# Barrier lowering in a short gate-all-around memory cell

## Statement

The channel of an n-type cell is a cylindrical shell of outer radius $R$, thickness $t$ and relative permittivity $\varepsilon_s$. It is surrounded by tunnel, trapping and blocking layers with relative permittivities $\varepsilon_1,\varepsilon_2,\varepsilon_3$ and outer radii $r_1,r_2,r_3$, and then by a word line of length $L$ at voltage $V_G$. The premises are:

- The shell is undoped, its mobile charge is omitted, and its potential $\psi(z)$ is uniform across its thickness.
- No flux enters the core, and the field in the three layers is radial.
- Stored electrons form a uniform sheet of areal density $n$ at $r_1$.
- The potentials at the word-line edges are fixed: $\psi(0)=\psi_S$ and $\psi(L)=\psi_S+V_D$, with drain bias $V_D\ge0$.

With $r_0=R$ and $g_j=\ln(r_j/r_{j-1})/\varepsilon_j$, the potential obeys

$$\lambda^2\psi''=\psi-\psi_L,\qquad \lambda^2=\varepsilon_s\,t\left(R-\tfrac t2\right)G,\qquad G=g_1+g_2+g_3. \tag{1}$$

The potential of an infinitely long cell is

$$\psi_L=V_G-V_{FB}-\frac{q\,n\,r_1(g_2+g_3)}{\varepsilon_0}, \tag{2}$$

where $q$ is the elementary charge and $V_{FB}$ a constant offset.

**Barrier.** An electron has energy $-q\psi$, so the top of its barrier lies at the potential minimum $\psi_m$. Let the end potentials exceed $\psi_L$ by $A>0$ and $B>0$, and put $h=L/2\lambda$. For large $h$ at fixed $A$ and $B$,

$$\psi_m\simeq\psi_L+2\sqrt{AB}\,e^{-L/2\lambda}. \tag{3}$$

**Threshold.** Define the threshold $V_T$ as the gate voltage at which $\psi_m=\psi_S-a$, with fixed $a>0$, and put $b=a+V_D$. Then $V_T$ lies below the threshold of the long cell by

$$\Delta=\frac{a+b+2\sqrt{ab}\cosh h}{2\sinh^2h}\simeq2\sqrt{ab}\,e^{-h}. \tag{4}$$

The dependence on $L$ is the threshold roll-off. The dependence on $V_D$ is the drain-induced lowering, with coefficient

$$\eta=-\frac{\partial V_T}{\partial V_D}=\frac{1+\sqrt{a/b}\,\cosh h}{2\sinh^2h}\simeq\sqrt{\frac ab}\,e^{-h}. \tag{5}$$

The closed forms in (4) and (5) hold for every $h>0$, and the exponential forms for large $h$.

**Response rule.** Let a tilde mark values after a change. The exponential form estimates the ratio $\rho=\tilde\Delta/\Delta$ as

$$\rho_e=\sqrt{\tilde b/b}\;e^{-(\tilde h-h)}. \tag{6}$$

If either $h$ or $b$ is changed, $\ln\rho$ has the sign of $\ln\rho_e$ and at least its magnitude.

## Question

A cell has a word line of 20 nm, a channel radius of 20 nm, a drain bias of 0.5 V and no stored charge. The following parameters are assumed, so all results belong to this model cell:

- a shell with $t$ = 3 nm and $\varepsilon_s$ = 12;
- tunnel, trapping and blocking layers of 4, 5 and 6 nm, with relative permittivities 4, 7 and 9;
- a barrier at threshold given by $a$ = 0.3 V.

These give $\lambda$ = 7.89 nm, $h$ = 1.27 and $\Delta$ = 557 mV. In which direction, and how far, does the threshold move under each of the following changes, made one at a time?

1. The word line is shortened to 16 nm.
2. The drain bias is raised to 1 V.
3. The shell is thinned to 2 nm at fixed outer radius.
4. The radius is reduced to 16 nm at fixed layer thicknesses.
5. The blocking layer is thickened to 9 nm.
6. Electrons are stored at a density of 5.0 × 10¹² cm⁻².

## Prediction by reasoning

**1. Shorter word line.** The length $\lambda$ is unchanged and $h$ falls by a fifth. The ends lift the minimum further, so the threshold falls. By (6), $\Delta$ grows by at least $e^{h/5}$ = 1.29.

**2. Higher drain bias.** The geometry is unchanged and $b$ rises. The threshold falls, and $\Delta$ grows by at least $\sqrt{\tilde b/b}$ = 1.27. By (5), $\eta$ decreases, so each further increment of bias lowers the threshold less.

**3. Thinner shell.** A smaller cross-section carries less axial flux, while the coupling to the gate is unchanged. Since $\lambda^2\propto t(R-t/2)$, $h$ rises by the factor 1.21. The threshold rises, and $\Delta$ shrinks to at most 0.768 of its value.

**4. Smaller radius.** Two effects compete: the cross-section falls by 21.6 %, but $G$ rises by 19.3 %. To decide the sign, let $x$ be the distance from the channel surface into the stack, whose total thickness is $d$. Then (1) reads

$$\lambda^2=\varepsilon_s t\int_0^d\frac{R-t/2}{R+x}\,\frac{dx}{\varepsilon(x)}.$$

The first fraction equals $1-(x+t/2)/(R+x)$ and increases with $R$ at every $x$. A smaller radius therefore shortens $\lambda$, here by 3.3 %. The threshold rises, and $\Delta$ shrinks to at most 0.958 of its value.

**5. Thicker blocking layer.** The sum $G$ rises by 9.8 %, and $\lambda\propto\sqrt G$ rises with it. The threshold falls, and $\Delta$ grows by at least 1.06.

**6. Stored electrons.** The density $n$ enters (2), but it enters none of $h$, $a$ and $b$. Hence $\Delta$ and $\eta$ are unchanged, and the threshold rises by $qnr_1(g_2+g_3)/\varepsilon_0$. In this model the programming window is independent of $L$ and $V_D$.

## Calculation

The closed forms (4) and (5) give the following values. The column $\delta V_T$ is the change of threshold from the reference cell.

| Case | $\lambda$ (nm) | $h$ | $\rho_e$ | $\rho$ | $\delta V_T$ (mV) | $\eta$ (mV/V) |
|---|---|---|---|---|---|---|
| Reference | 7.89 | 1.27 | 1 | 1 | 0 | 407 |
| 1. Shorter word line | 7.89 | 1.01 | 1.29 | 1.65 | −361 | 683 |
| 2. Higher drain bias | 7.89 | 1.27 | 1.27 | 1.34 | −190 | 359 |
| 3. Thinner shell | 6.53 | 1.53 | 0.768 | 0.641 | 200 | 255 |
| 4. Smaller radius | 7.63 | 1.31 | 0.958 | 0.926 | 41.3 | 375 |
| 5. Thicker blocking layer | 8.27 | 1.21 | 1.06 | 1.11 | −62.4 | 454 |
| 6. Stored electrons | 7.89 | 1.27 | 1 | 1 | 1041 | 407 |

Each predicted sign and bound is met. In the reference cell the closed form of $\Delta$ is 2.02 times the exponential form; for a word line of 80 nm the factor is 1.01. The slope $\kappa=-\partial\ln\Delta/\partial h$, which is 1 in the exponential form, is 1.81 in the reference cell. For a geometric change, $\ln\rho/\ln\rho_e$ is the mean of $\kappa$ over the interval of $h$ traversed, and for the four such changes it lies between 1.68 and 1.97.

The threshold lowering $\Delta$ from (4) is plotted on a logarithmic scale against $L$ for the reference cell, for $V_D$ = 1 V and for $t$ = 2 nm, with the other parameters unchanged. For the reference cell the closed form approaches the straight line of the exponential form at large $L$, but lies above it and is steeper at small $L$, which is why (6) underestimates the response to a change of geometry. The higher drain bias lifts the curve by a nearly constant factor, whereas the thinner shell shortens $\lambda$ and makes the curve fall faster.

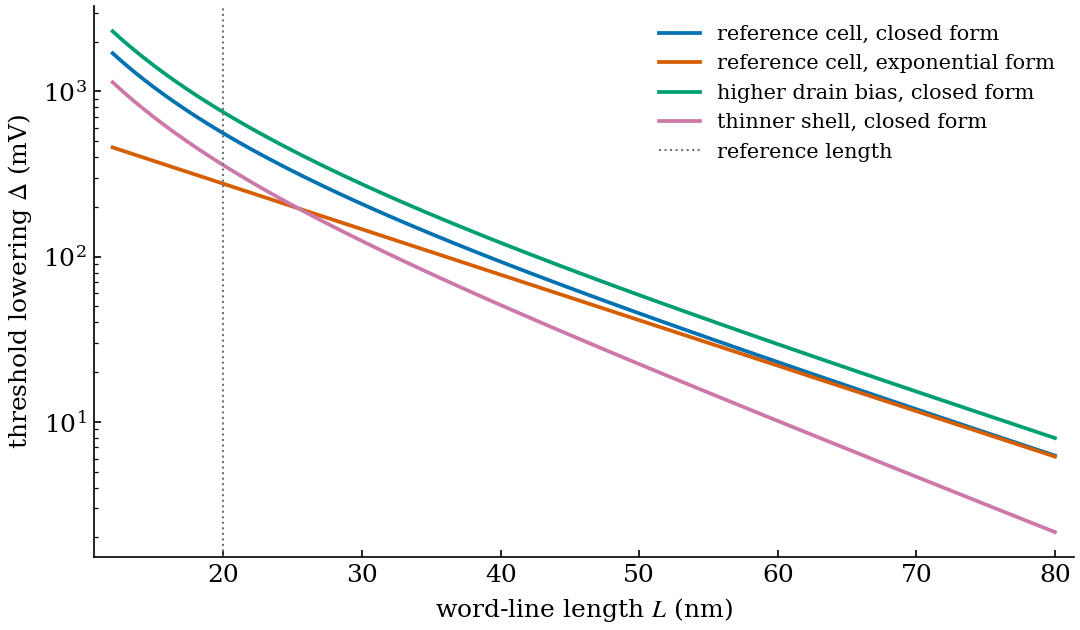

Reducing the radius by a fifth moves the threshold less than a fifth as far as reducing the word line by a fifth does. Since $\Delta$ depends on the geometry through $h$, the shorter word line is compensated when $\lambda$ also falls by a fifth. At fixed radius and stack, (1) then requires a shell of 1.86 nm.

## Proof

**Field equation.** Let $F$ be the displacement flux per unit length that enters the shell from the stack. The stored charge per unit length is $-2\pi r_1qn$, so the inward flux outside the sheet is $F+2\pi r_1qn$. Adding the voltage drops of the three coaxial layers gives

$$V_G-V_{FB}-\psi=\frac{FG+2\pi r_1qn\,(g_2+g_3)}{2\pi\varepsilon_0}.$$

With (2), this is $F=2\pi\varepsilon_0(\psi_L-\psi)/G$. Gauss's law for a slice of the uncharged shell, of cross-section $S=2\pi t(R-t/2)$, reads $\varepsilon_0\varepsilon_sS\psi''=-F$. Eliminating $F$ gives (1).

**Minimum.** The function $u=\psi-\psi_L$ with end values $A$ and $B$ is

$$u=Pe^{-z/\lambda}+Qe^{-(L-z)/\lambda},\qquad P=\frac{A-Be^{-2h}}{1-e^{-4h}},\qquad Q=\frac{B-Ae^{-2h}}{1-e^{-4h}}.$$

Its end slopes are

$$u'(0)=\frac{B-A\cosh2h}{\lambda\sinh2h},\qquad u'(L)=\frac{B\cosh2h-A}{\lambda\sinh2h}.$$

The minimum is therefore interior when $\cosh2h$ exceeds both $A/B$ and $B/A$, and $P$ and $Q$ are then positive. The two terms of $u$ have the constant product $PQe^{-2h}$, so their sum is least where they are equal:

$$z_m=\frac L2+\frac\lambda2\ln\frac PQ,\qquad u_m=2\sqrt{PQ}\,e^{-h}.$$

As $h\to\infty$ at fixed $A$ and $B$, the condition is met, $P\to A$ and $Q\to B$. This proves (3).

**Threshold.** At threshold the minimum lies below both end potentials and is interior. The long cell reaches threshold at $\psi_L=\psi_S-a$, and the short cell at $\psi_L=\psi_S-a-u_m$. Since $\psi_L$ follows $V_G$ one for one, $\Delta=u_m$, and thus $A=a+\Delta$ and $B=b+\Delta$.

Written about its minimum, $u=\Delta\cosh[(z-z_m)/\lambda]$. With $\theta_1=z_m/2\lambda$ and $\theta_2=(L-z_m)/2\lambda$, the end conditions become

$$a=2\Delta\sinh^2\theta_1,\qquad b=2\Delta\sinh^2\theta_2,\qquad\theta_1+\theta_2=h.$$

The addition theorems give

$$\sinh^2h=\sinh^2\theta_1+\sinh^2\theta_2+2\sinh\theta_1\sinh\theta_2\cosh h.$$

Multiplying by $2\Delta$ yields the closed form (4), and differentiating with respect to $b$ yields (5). The exponential forms follow from $\sinh h\simeq\cosh h\simeq e^h/2$.

**Response rule.** Let $N=a+b+2\sqrt{ab}\cosh h$. From (4),

$$\kappa=2\coth h-\frac{2\sqrt{ab}\sinh h}{N}>1,\qquad\frac{\partial\ln\Delta}{\partial\ln b}=\frac12+\frac{b-a}{2N}\ge\frac12.$$

The first inequality holds because $2\coth h>2$ and the subtracted fraction is below 1. The second holds because $b\ge a$. The corresponding slopes of the exponential form are 1 and 1/2. Integrating over the change of $h$ or of $\ln b$ shows that $\ln\rho$ has the sign of $\ln\rho_e$ and that $|\ln\rho|\ge|\ln\rho_e|$.